FOIL THICKNESS FROM TWO-BEAM CONVERGENT-BEAM FRINGES

A cone of electrons focused on a crystal foil near one Bragg orientation gives a direct disc and a diffracted disc, the g disc. Under the premises of section 1 any dark fringes in the g disc are parallel, and their positions satisfy

   (s_j/n_j)² = 1/t² − 1/(n_j² ξ_g²),   s_j = (λ/d²) · Δθ_j/(2θ_B).   (1)

Here t is the foil thickness, ξ_g the extinction distance, λ the electron wavelength, d the plane spacing of the reflection and θ_B its Bragg angle. The j-th minimum, counted outward, lies at the angle Δθ_j from the Bragg orientation and has the excitation error s_j. The n_j are consecutive integers, beginning with the smallest integer above t/ξ_g. A plot of (s_j/n_j)² against 1/n_j² is a straight line with intercept 1/t² and slope −1/ξ_g², so one pattern with at least three consecutive pairs of minima gives both lengths.

1. Conventions and premises

A plane wave is written exp(2πi k·r), so |k| is a reciprocal wavelength and the reciprocal lattice vector g has the length 1/d. In scalar formulas g stands for this length. The electron has charge −e and rest mass m, h is Planck's constant and c is the speed of light. The foil fills 0 ≤ z ≤ t, and the electrons travel toward positive z. The part of a wave vector that lies in the xy plane is called transverse.

P1. Foil. The crystal is perfect and has flat, parallel faces over the illuminated area. The vector g lies in the plane of the foil (symmetric Laue geometry), and the x axis points along it.

P2. Scattering. The scattering is elastic and spin is ignored. The electrostatic potential V(r) in the crystal is real and lattice periodic, so there is no absorption. The term quadratic in V is dropped from the relativistic relation between energy and momentum.

P3. Two beams. The direct wave and the wave diffracted by g are kept, and the amplitudes of all other diffracted waves are set to zero. The Fourier coefficient V_g of the potential is not zero.

P4. Forward scattering at small angles. All rays make small angles with z, and the potential is small compared with the accelerating voltage. Accordingly, second derivatives of the wave amplitudes and reflections at the faces are dropped, sines of ray angles are replaced by the angles, and the z component of the wave vector is replaced by 1/λ in the coefficients of the amplitude equations.

P5. Illumination and detector. The incident directions fill a cone of semi-angle α < θ_B with uniform intensity, and the axis of the cone is at the Bragg orientation. The detector records the far field, with position proportional to the transverse wave vector.

2. The wave equation in the crystal

An electron accelerated through the voltage Φ has the total energy W = mc² + eΦ = γmc². In vacuum its momentum is h/λ, and the relation (hc/λ)² = W² − m²c⁴ gives

   λ = h/√[2meΦ(1 + eΦ/(2mc²))],   γ = 1 + eΦ/(mc²).   (2)

In the crystal the potential energy is −eV, so the momentum p obeys p²c² = (W + eV)² − m²c⁴. Expanding the square gives

   p² = h²/λ² + 2γmeV + (eV/c)².

The last term is dropped by P2. Replacing p² by the operator −(h/2π)²∇² then gives the wave equation

   ∇²ψ + 4π²[1/λ² + U(r)]ψ = 0,   U(r) = 2γmeV(r)/h².   (3)

Being periodic, U has a Fourier series over the reciprocal lattice vectors G,

   U(r) = Σ U_G exp(2πi G·r),   U_G = 2γmeV_G/h².

Because V is real, U_(−g) is the complex conjugate of U_g. A shift of the origin along x changes the phase of U_g and leaves the faces of the foil in place. We choose the origin so that U_g is real and positive, which makes U_(−g) = U_g. The mean term U_0 is absorbed in the wave number inside the crystal, K, defined by K² = 1/λ² + U_0.

3. Two coupled amplitudes

Take one incident plane wave from the cone. Matching at the flat entrance face preserves its transverse wave vector. Inside the crystal we give it the wave vector k with that transverse part and with k_z > 0 chosen so that |k| = K. By P3 the wave function is

   ψ = φ_0(z) exp(2πi k·r) + φ_g(z) exp(2πi (k + g)·r).   (4)

For any amplitude φ(z) and any constant vector κ, with primes for derivatives in z,

   ∇²[φ exp(2πi κ·r)] = [φ″ + 4πi κ_z φ′ − 4π²|κ|²φ] exp(2πi κ·r).

By P1, k and k + g have the same z component. In the product Uψ, the coefficient U_g carries the direct wave into the diffracted one, and U_(−g) carries the diffracted wave back. Inserting (4) in (3) and collecting the coefficients of the two exponentials gives

   φ_0″ + 4πi k_z φ_0′ + 4π²U_g φ_g = 0,
   φ_g″ + 4πi k_z φ_g′ + 4π²(K² − |k + g|²)φ_g + 4π²U_g φ_0 = 0.

We drop the second derivatives by P4 and divide by 4πi k_z:

   φ_0′ = (iπ/ξ_g) φ_g,
   φ_g′ = (iπ/ξ_g) φ_0 + 2πi s φ_g.   (5)

The two coefficients define the excitation error and the extinction distance:

   s = (K² − |k + g|²)/(2k_z),   ξ_g = k_z/U_g.   (6)

With this sign convention s is positive when |k + g| < K, that is, when the reciprocal lattice point g lies inside the Ewald sphere. Setting k_z = 1/λ by P4 gives one extinction distance for the whole cone,

   ξ_g = 1/(λU_g) = h²/(2γmeλV_g).   (7)

No diffracted wave is present at the entrance face. For unit incident amplitude the initial conditions are therefore φ_0(0) = 1 and φ_g(0) = 0.

4. From position in the disc to excitation error

Write the x component of the incident wave vector as k_x = −g/2 − q, which defines q. Since |k| = K and g points along x,

   K² − |k + g|² = −2k_x g − g² = 2qg.

Equation (6) with k_z = 1/λ becomes

   s = λgq.   (8)

The Bragg condition s = 0 is thus q = 0. In vacuum the incident ray makes a glancing angle θ with the reflecting planes, where sin θ = −λk_x. At q = 0 this is Bragg's law, sin θ_B = λ/(2d). For small angles,

   2θ_B = λg = λ/d,   Δθ = θ − θ_B = λq.

Dividing these two relations gives q/g = Δθ/(2θ_B). Equation (8) can be written s = λg²(q/g), and so

   s = Δθ/d = (λ/d²) · Δθ/(2θ_B).   (9)

This is the second part of (1).

The transverse wave vectors of the incident cone fill a disc of radius α/λ. The direct waves leave the foil with these transverse vectors, and the diffracted waves leave with the same vectors displaced by g. The condition α < θ_B of P5 is equivalent to 2α/λ < g, so the two discs do not overlap. Each point of the g disc therefore receives a single incident plane wave, and the relative phases of the waves in the cone do not enter its intensity. That intensity is proportional to |φ_g(t)|², evaluated at the s of the point.

The diffracted wave has the x component k_x + g = g/2 − q. The points with q = 0 form a straight line perpendicular to g, which we call the Bragg line. By P5 it passes through the centre of the g disc. Equation (8) does not contain k_y, so the lines of constant intensity are parallel to the Bragg line.

Let D be the distance between the centres of the two discs on the detector. It corresponds to the transverse wave vector g. A point at the distance ℓ from the Bragg line then has

   |Δθ|/(2θ_B) = |q|/g = ℓ/D.   (10)

The magnification of the pattern cancels in this ratio.

5. The intensity in the g disc

Differentiate the second equation of (5) and eliminate φ_0′ with the first:

   φ_g″ − 2πi s φ_g′ + (π/ξ_g)² φ_g = 0.

A trial solution exp(2πi μz) requires μ² − sμ − 1/(4ξ_g²) = 0. The two roots are

   μ = (s ± S)/2,   S = √(s² + 1/ξ_g²).   (11)

The condition φ_g(0) = 0 selects the difference of the two exponentials, which is proportional to exp(iπsz) sin(πSz). The second equation of (5) at z = 0 gives φ_g′(0) = iπ/ξ_g, and this fixes the constant factor. The same equation then supplies φ_0:

   φ_g(z) = i exp(iπsz) sin(πSz)/(ξ_g S),
   φ_0(z) = exp(iπsz) [cos(πSz) − i(s/S) sin(πSz)].

At the exit face the diffracted intensity, as a fraction of the incident intensity, is

   I_g(s) = |φ_g(t)|² = sin²(πtS)/(ξ_g S)².   (12)

Since s² + 1/ξ_g² = S², the two amplitudes satisfy |φ_0|² + |φ_g|² = 1 at every depth, so the two beams together carry the incident intensity.

The intensity (12) depends on s through s², and the fringes therefore come in pairs placed symmetrically about the Bragg line. If the two minima of the j-th pair are a distance w_j apart on the detector, each has ℓ = w_j/2. Equations (9) and (10) give the positive excitation error of the pair as

   s_j = (λ/d²) · w_j/(2D).   (13)

6. The minima and the straight line

Put y = πtS and f(y) = (sin y)/y, so that I_g = (πt/ξ_g)² f². On either side of the Bragg line y increases strictly with |s|. Away from that line, the minima of I_g are therefore the minima of f² as a function of y.

The derivative of f² is 2f df/dy, which vanishes where f = 0 or where df/dy = 0. The zeros of f are minima, because f² cannot be negative. To classify the remaining points, use the identity

   y d²f/dy² + 2 df/dy + yf = 0,

which follows from differentiating yf = sin y twice. Where df/dy = 0 and f ≠ 0, it gives d²f/dy² = −f. The second derivative of f² is then −2f², so these points are maxima. Every minimum away from the Bragg line is thus a zero of sin(πtS), and it satisfies

   tS = n,   n an integer.   (14)

On the Bragg line itself I_g is stationary by symmetry and has the value sin²(πt/ξ_g). This need not be zero, so the Bragg line is not counted as a minimum, whether it is bright or dark.

It remains to find which integers occur. On the Bragg line tS = t/ξ_g, and tS increases continuously with |s|. The first minimum lies where tS reaches the smallest integer strictly above t/ξ_g, and each further minimum takes the next integer:

   n_1 = ⌊t/ξ_g⌋ + 1,   n_j = n_1 + j − 1.   (15)

The brackets ⌊ ⌋ denote the largest integer not exceeding the enclosed number. If t/ξ_g is itself an integer, the Bragg line is a zero of the intensity, and (15) still gives the integer of the first minimum beside it.

Squaring (14) and inserting (11) gives

   s_j² = n_j²/t² − 1/ξ_g².   (16)

Division by n_j² gives the first part of (1). With the plot coordinates X_j = 1/n_j² and Y_j = (s_j/n_j)² it reads

   Y_j = A + BX_j,   A = 1/t²,   B = −1/ξ_g².   (17)

The thickness and the extinction distance follow from the intercept and the slope as t = 1/√A and ξ_g = 1/√(−B). This result holds under P1 to P5.

The rim of the disc limits |Δθ| to α, and so by (9) it limits |s| to α/d. Counting the integers that tS passes between the Bragg line and the rim gives the number of minima on each side,

   N = ⌊t √(α²/d² + 1/ξ_g²)⌋ − ⌊t/ξ_g⌋.   (18)

7. Finding the first integer

Equation (15) expresses n_1 through the two unknown lengths, but n_1 can also be obtained from the fringe positions. Subtracting (16) for neighbouring minima removes ξ_g:

   s_(j+1)² − s_j² = (2n_j + 1)/t².

A second subtraction removes the integer:

   s_(j+2)² − 2s_(j+1)² + s_j² = 2/t².

The ratio of these two equations at j = 1 is n_1 + 1/2, so that

   n_1 = (s_2² − s_1²)/(s_3² − 2s_2² + s_1²) − 1/2.   (19)

Three consecutive minima therefore determine n_1, t and, through (16), ξ_g. For readings that carry errors we round (19) to the nearest integer and check the choice with the shape of the plot.

To see the effect of a wrong choice, suppose that every integer is misassigned by the same amount ν, so that the positive integers n_j + ν are used in place of n_j. The plotted coordinates become X = 1/(n_j + ν)² and Y = s_j² X. Inserting n_j = 1/√X − ν in (16) and multiplying by X gives

   Y = 1/t² − (2ν/t²)√X + (ν²/t² − 1/ξ_g²)X.

The second derivative of this curve is

   d²Y/dX² = ν/(2t² X^(3/2)).   (20)

The plot is straight for ν = 0. It is convex when the integers are too large and concave when they are too small. The inner minima have the larger X. With integers that are too large, a chord through two inner points therefore has an algebraically greater slope than a chord through two outer points, and with integers that are too small the order is reversed.

The fitted lengths must also satisfy (15), which is the condition n_1 − 1 ≤ t/ξ_g < n_1. If the innermost pair has been overlooked, the remaining minima still lie on the line (17), but the integer found for the first of them exceeds ⌊t/ξ_g⌋ + 1. This condition then reveals the omission.

8. The fit and its uncertainty

We fit (17) to the N points by unweighted least squares, minimising Σ(Y_j − A − BX_j)². Let X_m and Y_m be the means of the coordinates, and let Q = Σ(X_j − X_m)². Setting the derivative with respect to A to zero gives A = Y_m − BX_m. Inserting this in the equation from the derivative with respect to B gives B = Σ(X_j − X_m)Y_j/Q. Both results are linear in the Y_j:

   B = Σ b_j Y_j,   b_j = (X_j − X_m)/Q,
   A = Σ a_j Y_j,   a_j = 1/N − X_m b_j.   (21)

Assume that the separations w_j have independent errors with a common standard deviation σ_w, and that D, λ, d and the integers are fixed. By (13), Y_j is proportional to w_j², so to first order δY_j = 2Y_j δw_j/w_j. From t = 1/√A and ξ_g = 1/√(−B) we have δt = −t³δA/2 and δξ_g = ξ_g³δB/2. Adding the independent contributions in quadrature gives

   σ_t = t³ σ_w √[Σ(a_j Y_j/w_j)²],
   σ_ξ = ξ_g³ σ_w √[Σ(b_j Y_j/w_j)²].   (22)

At fixed t, differentiating (16) gives ∂s_j/∂ξ_g = 1/(ξ_g³ s_j). The innermost minimum has the smallest s_j and so moves most when ξ_g changes.

An error in the calibration λ/(d²D) multiplies all s_j by one factor, and hence A and B by its square. Both t and ξ_g are then divided by that factor, while the ratio t/ξ_g, the integers and the straightness of the plot are unchanged.

9. Numerical illustration: refining ξ_220 for a model of MgO

The model crystal has the rock-salt structure, as compiled for MgO (Miglio, 2020), and an assumed cubic lattice parameter a_c = 0.42 nm. The detector readings below are invented for the illustration. The results therefore belong to the model and are not measured properties of MgO.

In the rock-salt cell every atomic coordinate is a multiple of a_c/2. For the 220 reflection the phase factor exp(−2πi g·r) is then 1 at every site, so all atoms contribute in phase to V_220. The plane spacing is d = a_c/√8 = 0.1485 nm.

At an accelerating voltage of 200 kV, equation (2) gives λ = 2.508 pm and γ = 1.391. The Bragg angle is θ_B = 0.00844 rad, and the scale factor in (13) is λ/d² = 0.1137 nm⁻¹. We take a cone of semi-angle α = 0.007 rad, which is smaller than θ_B, as P5 requires.

The disc centres are D = 1000 pixels apart, and five pairs of minima are read in the g disc. Equation (13) converts their separations to excitation errors:

   j | w_j (pixels) | s_j (nm⁻¹)
   1 | 150 | 0.008530
   2 | 337 | 0.01916
   3 | 492 | 0.02798
   4 | 638 | 0.03628
   5 | 780 | 0.04436

With the first three minima, (19) gives 1.93, which rounds to n_1 = 2. To check this choice we compare, for three trial values of n_1, the slope of the chord through points 1 and 2 with that of the chord through points 4 and 5:

   trial n_1 | inner slope (nm⁻²) | outer slope (nm⁻²)
   1 | −2.54 × 10⁻⁵ | 1.59 × 10⁻⁴
   2 | −1.63 × 10⁻⁴ | −1.64 × 10⁻⁴
   3 | −3.06 × 10⁻⁴ | −4.87 × 10⁻⁴

For the trial value 1 the inner slope is below the outer one, and for the trial value 3 it is above. By (20) these are the signs of integers that are too small and too large, respectively. For the trial value 2 the slopes agree to within 1 percent. With n_1 = 2 the points of the plot are

   j | n_j | X_j | Y_j (nm⁻²)
   1 | 2 | 0.250 | 1.819 × 10⁻⁵
   2 | 3 | 0.111 | 4.081 × 10⁻⁵
   3 | 4 | 0.0625 | 4.893 × 10⁻⁵
   4 | 5 | 0.0400 | 5.266 × 10⁻⁵
   5 | 6 | 0.0278 | 5.466 × 10⁻⁵

The fit (21) gives the intercept A = 5.918 × 10⁻⁵ nm⁻² and the slope B = −1.641 × 10⁻⁴ nm⁻². With an assumed reading error σ_w = 1 pixel, equations (17) and (22) give

   t = (130.0 ± 0.1) nm,
   ξ_220 = (78.1 ± 0.3) nm.

The innermost pair supplies 84 percent of the variance of ξ_220.

The fitted line (17) is compared in the figure with the same readings plotted for each of the three trial values of n_1. With n_1 = 2 the five points lie on the line, whose intercept gives t = 130.0 nm and whose slope gives ξ_220 = 78.1 nm. As (20) predicts, the points follow a convex curve for n_1 = 3 and a concave one for n_1 = 1, where the innermost pair falls at X = 1, outside the range shown.

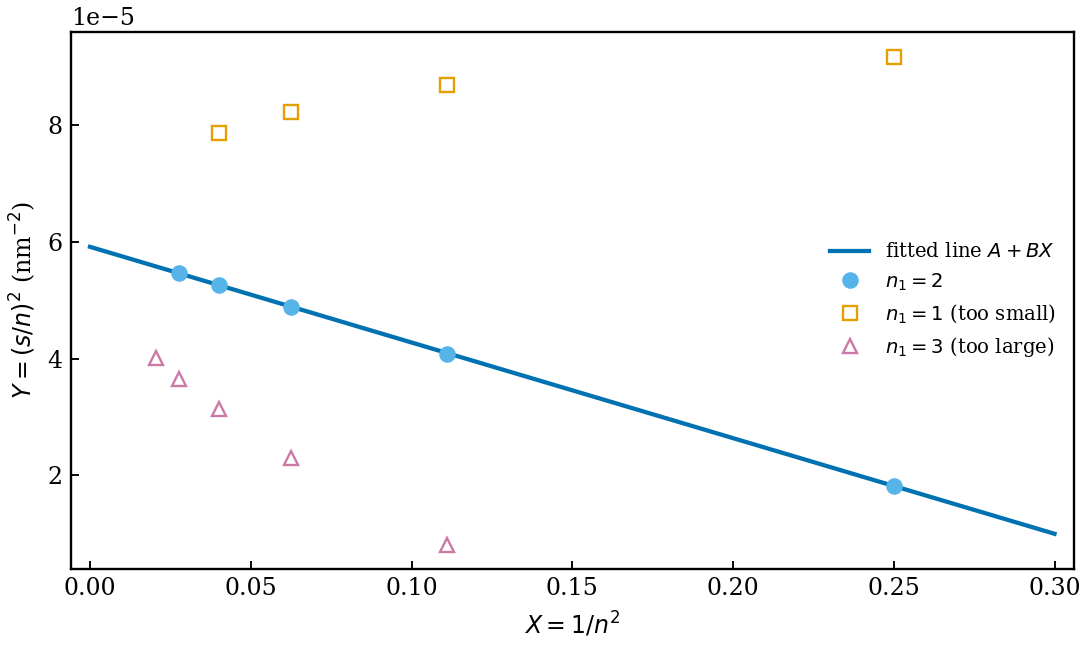

The ratio t/ξ_220 = 1.67 lies between 1 and 2, as (15) demands for n_1 = 2. With the fitted lengths, (18) gives five minima on each side of the Bragg line, which is the number read. Equations (16) and (13) reproduce each of the five separations to within one pixel.

By (7), V_g is inversely proportional to ξ_g, so to first order the two have the same relative uncertainty. The refined extinction distance gives the Fourier coefficient of the model's potential as

   V_220 = h²/(2γmeλξ_220) = (5.52 ± 0.02) V.